\section*{Question}

\textbf{How do Chebyshev polynomials give the levels of a finite tight-binding chain and of a ring with flux?}

Take $N$ identical sites with on-site energy $\epsilon$ and nearest-neighbour hopping $-t$. For the infinite chain I can insert a plane wave and get $E=\epsilon-2t\cos\theta$. I would like to derive the finite cases without guessing the wave function. Why does the open chain lead to a Chebyshev polynomial of the second kind, with $N+1$ in the denominator of the angle, while a ring threaded by a magnetic flux leads to one of the first kind, with $N$? Where does the flux enter, and how do I know that no state is missed? Finally, what do the formulas give for a GaAs/AlGaAs superlattice of 10 wells with a 20 meV miniband?

\section*{Answer}

Both problems reduce to the same three-term recurrence, and hence to the same $2\times2$ transfer matrix. Open ends require one element of its $N$th power to vanish, and that element is the polynomial $U_N$. Closing the ring fixes the trace of the $N$th power, and that trace is $2T_N$.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item A single electron, with spin left out, moves among $N$ orthonormal orbitals $|n\rangle$, $n=1,\dots,N$. Its state is $\sum_n\psi_n|n\rangle$.
\item Every site, the end sites included, has the energy $\epsilon$. Neighbouring sites are coupled by the matrix element $-t$ with $t>0$. All other matrix elements vanish.
\item The open chain has $N-1$ bonds. The ring has one more, joining site $N$ to site $1$, and for the ring $N\ge3$, so that the two neighbours of a site are distinct.
\item A static magnetic field enters through Peierls phase factors on the bonds and leaves $\epsilon$ and $t$ unchanged. The electron charge is $-e$ with $e>0$, and the flux quantum is $\Phi_0=h/e$.
\end{enumerate}

These premises are the range of validity of the results. Energies are expressed through the dimensionless variable
\begin{equation}
x=\frac{\epsilon-E}{2t},\qquad E=\epsilon-2tx ,
\label{eq:x}
\end{equation}
so that the largest $x$ belongs to the lowest energy.

\subsection*{2. The eigenvalue problem as a recurrence}

By premises 1 to 3, the Hamiltonian of the open chain is
\begin{equation}
H_{\rm c}=\epsilon\sum_{n=1}^{N}|n\rangle\langle n|
-t\sum_{n=1}^{N-1}\bigl(|n+1\rangle\langle n|+|n\rangle\langle n+1|\bigr).
\end{equation}
Projecting the eigenvalue equation on an interior site $n$ gives
\begin{equation}
-t\psi_{n-1}+(\epsilon-E)\psi_n-t\psi_{n+1}=0 .
\end{equation}
Divide by $t$ and use \eqref{eq:x}:
\begin{equation}
\psi_{n+1}=2x\,\psi_n-\psi_{n-1}.
\label{eq:rec}
\end{equation}
The equation for site $1$ lacks the term $\psi_0$, and that for site $N$ lacks the term $\psi_{N+1}$. Both take the form \eqref{eq:rec} if we introduce two auxiliary amplitudes and set them to zero:
\begin{equation}
\psi_0=0,\qquad \psi_{N+1}=0 .
\label{eq:open}
\end{equation}
The matrix problem is therefore equivalent to \eqref{eq:rec} for $n=1,\dots,N$ together with \eqref{eq:open}. The two zeros lie one step outside the chain at either end, so they are $N+1$ steps apart.

\subsection*{3. The two families of polynomials}

The Chebyshev polynomials are defined as the solutions of the recurrence $P_{n+1}=2xP_n-P_{n-1}$ with the starting values
\begin{equation}
T_0=1,\quad T_1=x;\qquad U_{-1}=0,\quad U_0=1 .
\end{equation}
Thus $T_2=2x^2-1$, $U_1=2x$ and $U_2=4x^2-1$. Each step raises the degree by one and doubles the leading coefficient. For $n\ge1$ both $T_n$ and $U_n$ therefore have degree $n$, with leading coefficients $2^{n-1}$ and $2^n$ respectively.

For $|x|\le1$ write $x=\cos\theta$. The addition theorems give
\begin{align}
\cos(n+1)\theta+\cos(n-1)\theta&=2\cos\theta\,\cos n\theta ,\\
\sin(n+1)\theta+\sin(n-1)\theta&=2\cos\theta\,\sin n\theta ,
\end{align}
so $\cos n\theta$ and $\sin n\theta$ obey the recurrence, and so do their linear combinations and their copies shifted in $n$. A solution is fixed by two consecutive values. Matching the starting values yields
\begin{equation}
T_n(\cos\theta)=\cos n\theta,\qquad
U_n(\cos\theta)=\frac{\sin(n+1)\theta}{\sin\theta}.
\label{eq:trig}
\end{equation}
At $\theta=0$ and $\theta=\pi$ the quotient is understood as its limit, which gives $U_n(\pm1)=(\pm1)^n(n+1)$.

The two families are connected by
\begin{equation}
U_n-U_{n-2}=2T_n ,\qquad n\ge1 .
\label{eq:UT}
\end{equation}
For $n=1$ both sides equal $2x$, and for $n=2$ both equal $4x^2-2$. Since both sides obey the same recurrence, they agree for every larger $n$. This argument holds for all $x$, inside or outside the interval $[-1,1]$.

\subsection*{4. The transfer matrix}

Collect two consecutive amplitudes in a column. Then \eqref{eq:rec} becomes a first-order relation:
\begin{equation}
\begin{pmatrix}\psi_{n+1}\\ \psi_n\end{pmatrix}
=M\begin{pmatrix}\psi_n\\ \psi_{n-1}\end{pmatrix},\qquad
M=\begin{pmatrix}2x&-1\\ 1&0\end{pmatrix},\qquad \det M=1 .
\end{equation}
The same matrix acts at every site, so $n$ steps are described by its $n$th power, which is
\begin{equation}
M^n=\begin{pmatrix}U_n&-U_{n-1}\\ U_{n-1}&-U_{n-2}\end{pmatrix},\qquad n\ge1 .
\label{eq:Mn}
\end{equation}
The proof is by induction. For $n=1$ the right side is $M$ itself. Multiplying it from the left by $M$ moves the upper row down and produces the new upper row
\begin{equation}
\bigl(2xU_n-U_{n-1},\;-2xU_{n-1}+U_{n-2}\bigr)=\bigl(U_{n+1},\;-U_n\bigr),
\end{equation}
which is \eqref{eq:Mn} with $n+1$ in place of $n$. From \eqref{eq:UT} and the product rule for determinants it follows that
\begin{equation}
\operatorname{tr}M^N=2T_N(x),\qquad \det M^N=1 .
\label{eq:trace}
\end{equation}

The matrix $M$ also fixes the band of the infinite chain, defined as the set of energies at which the recurrence has a nonzero bounded solution. For $|x|\le1$, the sequence $e^{in\theta}$ is such a solution. For $|x|>1$, the eigenvalues of $M$ are $x\pm\sqrt{x^2-1}$. They are real, their product is $1$, and one of them, $\lambda$, has $|\lambda|>1$. Every nonzero solution $a\lambda^n+b\lambda^{-n}$ then grows without bound in at least one direction. The band is therefore the interval from $\epsilon-2t$ to $\epsilon+2t$, and its width is
\begin{equation}
W=4t .
\label{eq:W}
\end{equation}

\subsection*{5. The open chain}

\textbf{Quantisation condition.} Start from the column $(\psi_1,\psi_0)=(\psi_1,0)$ and apply \eqref{eq:Mn}. The result is
\begin{equation}
\psi_n=U_{n-1}(x)\,\psi_1 .
\label{eq:psiU}
\end{equation}
If $\psi_1$ vanished, all amplitudes would vanish, so an eigenvector has $\psi_1\ne0$. Equation \eqref{eq:psiU} also shows that the energy determines the eigenvector up to a factor: the levels of the open chain are nondegenerate. The remaining condition, $\psi_{N+1}=0$, is met if and only if
\begin{equation}
\boxed{U_N(x)=0 .}
\label{eq:UN}
\end{equation}

\textbf{Energies.} By \eqref{eq:trig}, $U_N$ vanishes where $\sin(N+1)\theta=0$ and $\sin\theta\ne0$. In the interval $0<\theta<\pi$ this happens at
\begin{equation}
\theta_k=\frac{k\pi}{N+1},\qquad k=1,\dots,N .
\end{equation}
The values $k=0$ and $k=N+1$ are excluded because $U_N(\pm1)\ne0$. The cosine decreases strictly on this interval, so the $N$ numbers $\cos\theta_k$ are distinct. A polynomial of degree $N$ has no more than $N$ roots. We have therefore found all of them, and no level lies outside the band. With \eqref{eq:x}, the energies in ascending order are
\begin{equation}
\boxed{E_k=\epsilon-2t\cos\frac{k\pi}{N+1},\qquad k=1,\dots,N .}
\label{eq:Ek}
\end{equation}
The determinant of $H_{\rm c}-E$ is a polynomial of degree $N$ in $x$ with these same roots. Its leading term, $(2tx)^N$, comes from the product of the diagonal elements. Comparing leading coefficients gives
\begin{equation}
\det(H_{\rm c}-E)=t^N\,U_N(x).
\end{equation}

\textbf{Eigenvectors.} Equations \eqref{eq:psiU} and \eqref{eq:trig} give $\psi_n=\psi_1\sin n\theta_k/\sin\theta_k$, so $\psi_n$ is proportional to $\sin n\theta_k$. For the normalisation we need
\begin{equation}
\sum_{n=1}^{N}\sin^2n\theta_k=\frac N2-\frac12\sum_{n=1}^{N}\cos2n\theta_k .
\end{equation}
Put $z=e^{2i\theta_k}$. Then $z^{N+1}=1$ and $z\ne1$, so the geometric sum $\sum_{n=0}^{N}z^n=(1-z^{N+1})/(1-z)$ vanishes. Removing its term $n=0$ and taking the real part shows that the sum of cosines is $-1$. The sum of squared sines is thus $(N+1)/2$. Choosing $\psi_1$ real and positive, we obtain
\begin{equation}
\boxed{\psi_n^{(k)}=\sqrt{\frac{2}{N+1}}\,\sin\frac{nk\pi}{N+1}.}
\label{eq:psik}
\end{equation}
These $N$ vectors belong to distinct eigenvalues of a Hermitian matrix. They are therefore orthogonal and form a basis of the $N$-dimensional state space.

\textbf{Consequences.} Since $\theta_{N+1-k}=\pi-\theta_k$, the levels are placed symmetrically about $\epsilon$. Since $\sin(k\pi-n\theta_k)=(-1)^{k+1}\sin n\theta_k$, the states are alternately even and odd under reflection about the middle of the chain:
\begin{equation}
E_{N+1-k}=2\epsilon-E_k,\qquad
\psi^{(k)}_{N+1-n}=(-1)^{k+1}\psi^{(k)}_n .
\end{equation}
The distance from the lowest to the highest level is
\begin{equation}
E_N-E_1=4t\cos\frac{\pi}{N+1},
\label{eq:span}
\end{equation}
which is less than $W$ and tends to $W$ as $N\to\infty$. Writing the difference of two cosines as a product of sines gives the spacing of adjacent levels,
\begin{equation}
E_{k+1}-E_k=4t\,\sin\frac{\pi}{2(N+1)}\,\sin\frac{(2k+1)\pi}{2(N+1)} .
\label{eq:gap}
\end{equation}
The last factor makes the spacing largest at the band centre and smallest at the band edges.

\subsection*{6. The ring with flux}

\textbf{Hamiltonian.} Number the sites counterclockwise as seen from the side towards which a positive flux $\Phi$ points, and identify $|N+1\rangle$ with $|1\rangle$. The Peierls factor for a charge $q$ hopping along a bond is $\exp[(iq/\hbar)\int\mathbf A\cdot d\mathbf l]$, where $\mathbf A$ is the vector potential and the integral runs from the initial to the final site. With $q=-e$,
\begin{equation}
H_{\rm r}=\epsilon\sum_{n=1}^{N}|n\rangle\langle n|
-t\sum_{n=1}^{N}\bigl(e^{-i\alpha_n}|n+1\rangle\langle n|+e^{i\alpha_n}|n\rangle\langle n+1|\bigr),
\end{equation}
where
\begin{equation}
\alpha_n=\frac e\hbar\int_n^{n+1}\mathbf A\cdot d\mathbf l .
\end{equation}
The bonds form a closed path, so by Stokes' theorem their phases add up to
\begin{equation}
\phi=\sum_{n=1}^{N}\alpha_n=\frac{e\Phi}{\hbar}=2\pi\frac{\Phi}{\Phi_0}.
\end{equation}
Extend the amplitudes and phases periodically to all integers, $\psi_{n+N}=\psi_n$ and $\alpha_{n+N}=\alpha_n$. The eigenvalue equation at any site, divided by $t$, then reads
\begin{equation}
e^{i\alpha_n}\psi_{n+1}=2x\,\psi_n-e^{-i\alpha_{n-1}}\psi_{n-1}.
\label{eq:ringrec}
\end{equation}

\textbf{Moving the flux into the boundary condition.} Define accumulated phases by $\beta_0=0$ and $\beta_{n+1}=\beta_n+\alpha_n$, and write
\begin{equation}
\psi_n=e^{-i\beta_n}\chi_n .
\label{eq:gauge}
\end{equation}
The left side of \eqref{eq:ringrec} becomes $e^{-i\beta_n}\chi_{n+1}$, and the last term on the right becomes $-e^{-i\beta_n}\chi_{n-1}$. The common factor $e^{-i\beta_n}$ cancels. Because $\beta_{n+N}=\beta_n+\phi$, the periodicity of $\psi_n$ turns into a phase condition on $\chi_n$:
\begin{equation}
\chi_{n+1}=2x\,\chi_n-\chi_{n-1},\qquad \chi_{n+N}=e^{i\phi}\chi_n .
\label{eq:twist}
\end{equation}
This is the recurrence of the open chain with a different boundary condition. The individual $\alpha_n$ have dropped out, which proves that the spectrum depends on the vector potential through the total flux alone.

\textbf{Quantisation condition.} Let $v_n$ be the column $(\chi_{n+1},\chi_n)$, so that $v_n=M^nv_0$. The boundary condition requires
\begin{equation}
M^Nv_0=e^{i\phi}v_0 ,\qquad v_0\ne0 .
\end{equation}
This is also sufficient: $M$ is invertible, and $v_{n+N}=M^nM^Nv_0=e^{i\phi}v_n$ then holds for every integer $n$. An energy is therefore a level of the ring if and only if $e^{i\phi}$ is an eigenvalue of $M^N$. The characteristic polynomial of a $2\times2$ matrix is fixed by its trace and determinant, so \eqref{eq:trace} gives
\begin{equation}
\det\bigl(M^N-e^{i\phi}\bigr)=e^{2i\phi}-2T_N(x)\,e^{i\phi}+1
=2e^{i\phi}\bigl[\cos\phi-T_N(x)\bigr].
\end{equation}
The prefactor does not vanish, and the condition is
\begin{equation}
\boxed{T_N(x)=\cos\phi .}
\label{eq:TN}
\end{equation}

\textbf{Energies.} With $x=\cos\theta$, equation \eqref{eq:TN} reads $\cos N\theta=\cos\phi$, so $N\theta=\pm(2\pi m+\phi)$ with integer $m$. The two signs give the same $x$, and so do $m$ and $m+N$. It suffices to take the angles $\kappa_m=(2\pi m+\phi)/N$ for any $N$ consecutive integers $m$:
\begin{equation}
\boxed{E_m=\epsilon-2t\cos\frac{2\pi m+\phi}{N},\qquad m=0,\dots,N-1 .}
\label{eq:Em}
\end{equation}

\textbf{Eigenvectors and completeness.} The sequence $\chi_n=e^{in\kappa_m}$ obeys the recurrence with $x=\cos\kappa_m$. It also obeys the boundary condition in \eqref{eq:twist}, since $e^{iN\kappa_m}=e^{i\phi}$. Undoing \eqref{eq:gauge} and normalising gives
\begin{equation}
\psi_n^{(m)}=\frac{1}{\sqrt N}\,e^{i(n\kappa_m-\beta_n)} .
\label{eq:psim}
\end{equation}
In the gauge with equal bond phases, $\beta_n=n\phi/N$, this is $e^{2\pi imn/N}/\sqrt N$. In any gauge the phases $\beta_n$ cancel from the scalar products, which are geometric sums:
\begin{equation}
\sum_{n=1}^{N}\psi_n^{(m')*}\psi_n^{(m)}=\frac1N\sum_{n=1}^{N}e^{2\pi i(m-m')n/N}=\delta_{mm'}
\end{equation}
for $m$ and $m'$ between $0$ and $N-1$. We have $N$ orthonormal eigenvectors in a space of dimension $N$. Hence \eqref{eq:Em} is the whole spectrum, with the correct multiplicities, at every flux. Each of the states \eqref{eq:psim} has the probability $1/N$ on every site.

\subsection*{7. How the ring levels move with the flux}

Equation \eqref{eq:Em}, with $m$ read modulo $N$, implies
\begin{equation}
E_m(\phi+2\pi)=E_{m+1}(\phi),\qquad E_m(-\phi)=E_{-m}(\phi).
\end{equation}
The spectrum as a set is therefore even in $\Phi$ and periodic with period $\Phi_0$, and it is enough to consider $0\le\phi\le\pi$. In this range the angles $|\kappa_m|$ ascend in the order $m=0,-1,1,-2,2,\dots$ The level of rank $j=1,\dots,N$, counted from the bottom, is
\begin{equation}
\mathcal E_j=\epsilon-2t\cos\vartheta_j,\qquad
\vartheta_j=\begin{cases}[(j-1)\pi+\phi]/N,& j\text{ odd},\\ (j\pi-\phi)/N,& j\text{ even}.\end{cases}
\label{eq:rank}
\end{equation}
As $\phi$ goes from $0$ to $\pi$, the angle $\vartheta_j$ sweeps the interval from $(j-1)\pi/N$ to $j\pi/N$, upwards for odd $j$ and downwards for even $j$. These $N$ intervals fill the range from $0$ to $\pi$, so the moving levels together cover the whole band of the infinite chain.

For $0<\phi<\pi$ each angle lies strictly inside its own interval, and all levels are distinct. The polynomial $T_N(x)-\cos\phi$ then has the same $N$ simple roots as the determinant of $H_{\rm r}-E$. Comparing the leading coefficients, $2^{N-1}$ and $(2t)^N$, gives
\begin{equation}
\det(H_{\rm r}-E)=2t^N\bigl[T_N(x)-\cos\phi\bigr].
\end{equation}
Both sides are continuous, even and periodic in $\phi$, so this identity extends to every flux.

Levels $j$ and $j+1$ meet at the common end $j\pi/N$ of their intervals. By \eqref{eq:rank}, they do so at $\phi=0$ for even $j$ and at $\phi=\pi$ for odd $j$. A pair that is degenerate at zero flux is split by
\begin{equation}
\mathcal E_{j+1}-\mathcal E_j
=2t\Bigl[\cos\frac{j\pi-\phi}{N}-\cos\frac{j\pi+\phi}{N}\Bigr]
=4t\sin\frac{j\pi}{N}\,\sin\frac{\phi}{N},
\label{eq:split}
\end{equation}
where $j$ is even and less than $N$. The lowest level rises with the flux according to
\begin{equation}
\mathcal E_1(\phi)-\mathcal E_1(0)=2t\Bigl(1-\cos\frac{\phi}{N}\Bigr).
\label{eq:rise}
\end{equation}

\subsection*{8. Why the chain has $N+1$ where the ring has $N$}

The degenerate ring levels lie at $x=\cos(j\pi/N)$ with $j=1,\dots,N-1$. These are the roots of $U_{N-1}$, which by \eqref{eq:UN} are the levels of an open chain of $N-1$ sites. At these points \eqref{eq:trig} gives $U_N=(-1)^j$ and $U_{N-2}=-(-1)^j$, so \eqref{eq:Mn} reduces to
\begin{equation}
M^N=(-1)^j\begin{pmatrix}1&0\\ 0&1\end{pmatrix}.
\end{equation}
Every solution of the recurrence then satisfies the ring condition with $e^{i\phi}=(-1)^j$. One such solution is $\chi_n=\sin(nj\pi/N)$, which vanishes on site $N$. A site with zero amplitude contributes nothing to the equations of its neighbours. It can be removed, and the remaining amplitudes form an eigenvector of the open chain of $N-1$ sites.

Now replace $N$ by $N+1$. For $N\ge2$, each state of the open chain of $N$ sites is a state of a ring of $N+1$ sites with a node on the extra site, at zero flux for even $k$ and at half a flux quantum for odd $k$. The extra site plays the part of both auxiliary zeros in \eqref{eq:open}.

A chain and a ring with the same $N$ can also be compared level by level. For $1\le j\le N$,
\begin{equation}
\frac{(j-1)\pi}{N}<\frac{j\pi}{N+1}<\frac{j\pi}{N},
\end{equation}
where the left inequality is equivalent to $j<N+1$. The chain angle $\theta_j$ thus lies in the interval swept by $\vartheta_j$. That interval has length $\pi/N$, and the slope of $-2t\cos\theta$ is at most $2t$ in magnitude. The $j$th chain level $E_j$ of \eqref{eq:Ek} therefore satisfies
\begin{equation}
|E_j-\mathcal E_j(\phi)|\le\frac{2\pi t}{N}
\label{eq:bound}
\end{equation}
at every flux. At fixed $t$, the difference between the two spectra vanishes as $N\to\infty$.

\subsection*{9. Numbers for the superlattice}

Model the GaAs/AlGaAs superlattice as an open chain of $N=10$ identical wells with one orbital per well and nearest-neighbour coupling. Take the motion in the plane of the layers to separate, and absorb its energy, the same in every well, into $\epsilon$. Read the miniband width $W=20$ meV as the width of the infinite superlattice. Then \eqref{eq:W} gives $t=5$ meV.

For the ring, take a model system of the same number of sites with the same $t$, placed on a circle at an assumed spacing $d=10$ nm along the arc, with the bonds following the arcs. The enclosed area is $S=(Nd)^2/4\pi=796$ nm$^2$. In this model a uniform perpendicular field supplies one flux quantum at $B=\Phi_0/S=5.20$ T.

The table lists the levels relative to $\epsilon$, in meV, from \eqref{eq:Ek} for the chain and from \eqref{eq:rank} for the ring.

\begin{center}
\begin{tabular}{rrrrr}
\hline
Rank & Chain & Ring, $\Phi=0$ & Ring, $\Phi_0/4$ & Ring, $\Phi_0/2$\\
\hline
1 & $-9.59$ & $-10.00$ & $-9.88$ & $-9.51$\\
2 & $-8.41$ & $-8.09$ & $-8.91$ & $-9.51$\\
3 & $-6.55$ & $-8.09$ & $-7.07$ & $-5.88$\\
4 & $-4.15$ & $-3.09$ & $-4.54$ & $-5.88$\\
5 & $-1.42$ & $-3.09$ & $-1.56$ & $0$\\
6 & $1.42$ & $3.09$ & $1.56$ & $0$\\
7 & $4.15$ & $3.09$ & $4.54$ & $5.88$\\
8 & $6.55$ & $8.09$ & $7.07$ & $5.88$\\
9 & $8.41$ & $8.09$ & $8.91$ & $9.51$\\
10 & $9.59$ & $10.00$ & $9.88$ & $9.51$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:span}, the chain levels span 19.2 meV, which is 95.9\% of the miniband width. By \eqref{eq:gap}, their spacing grows from 1.18 meV at either edge to 2.85 meV at the centre. In the lowest state, \eqref{eq:psik} puts a probability of 1.44\% in each end well and 17.8\% in each of the two central wells, against 10\% on every site of the ring.

In the ring, a quarter of a flux quantum splits the lowest degenerate pair by 1.84 meV, according to \eqref{eq:split}. Half a flux quantum raises the lowest level by 0.489 meV, according to \eqref{eq:rise}, and makes it degenerate with the second. At every flux, \eqref{eq:bound} keeps each ring level within 3.14 meV of the chain level of the same rank.

How do the ring levels move past those of the chain as the flux grows? The figure shows the three lowest ring levels from zero flux to half a flux quantum, with the three lowest chain levels as horizontal lines, for $N=10$ and $t=5$ meV. Ring levels $2$ and $3$ start out degenerate and split, levels $1$ and $2$ meet at $\Phi_0/2$, and on the way each ring level crosses the chain level of the same rank once.

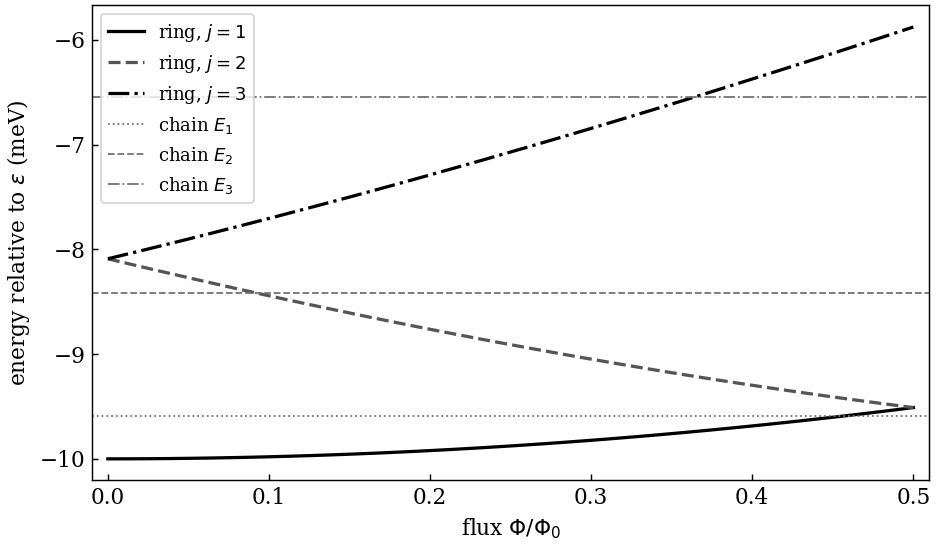

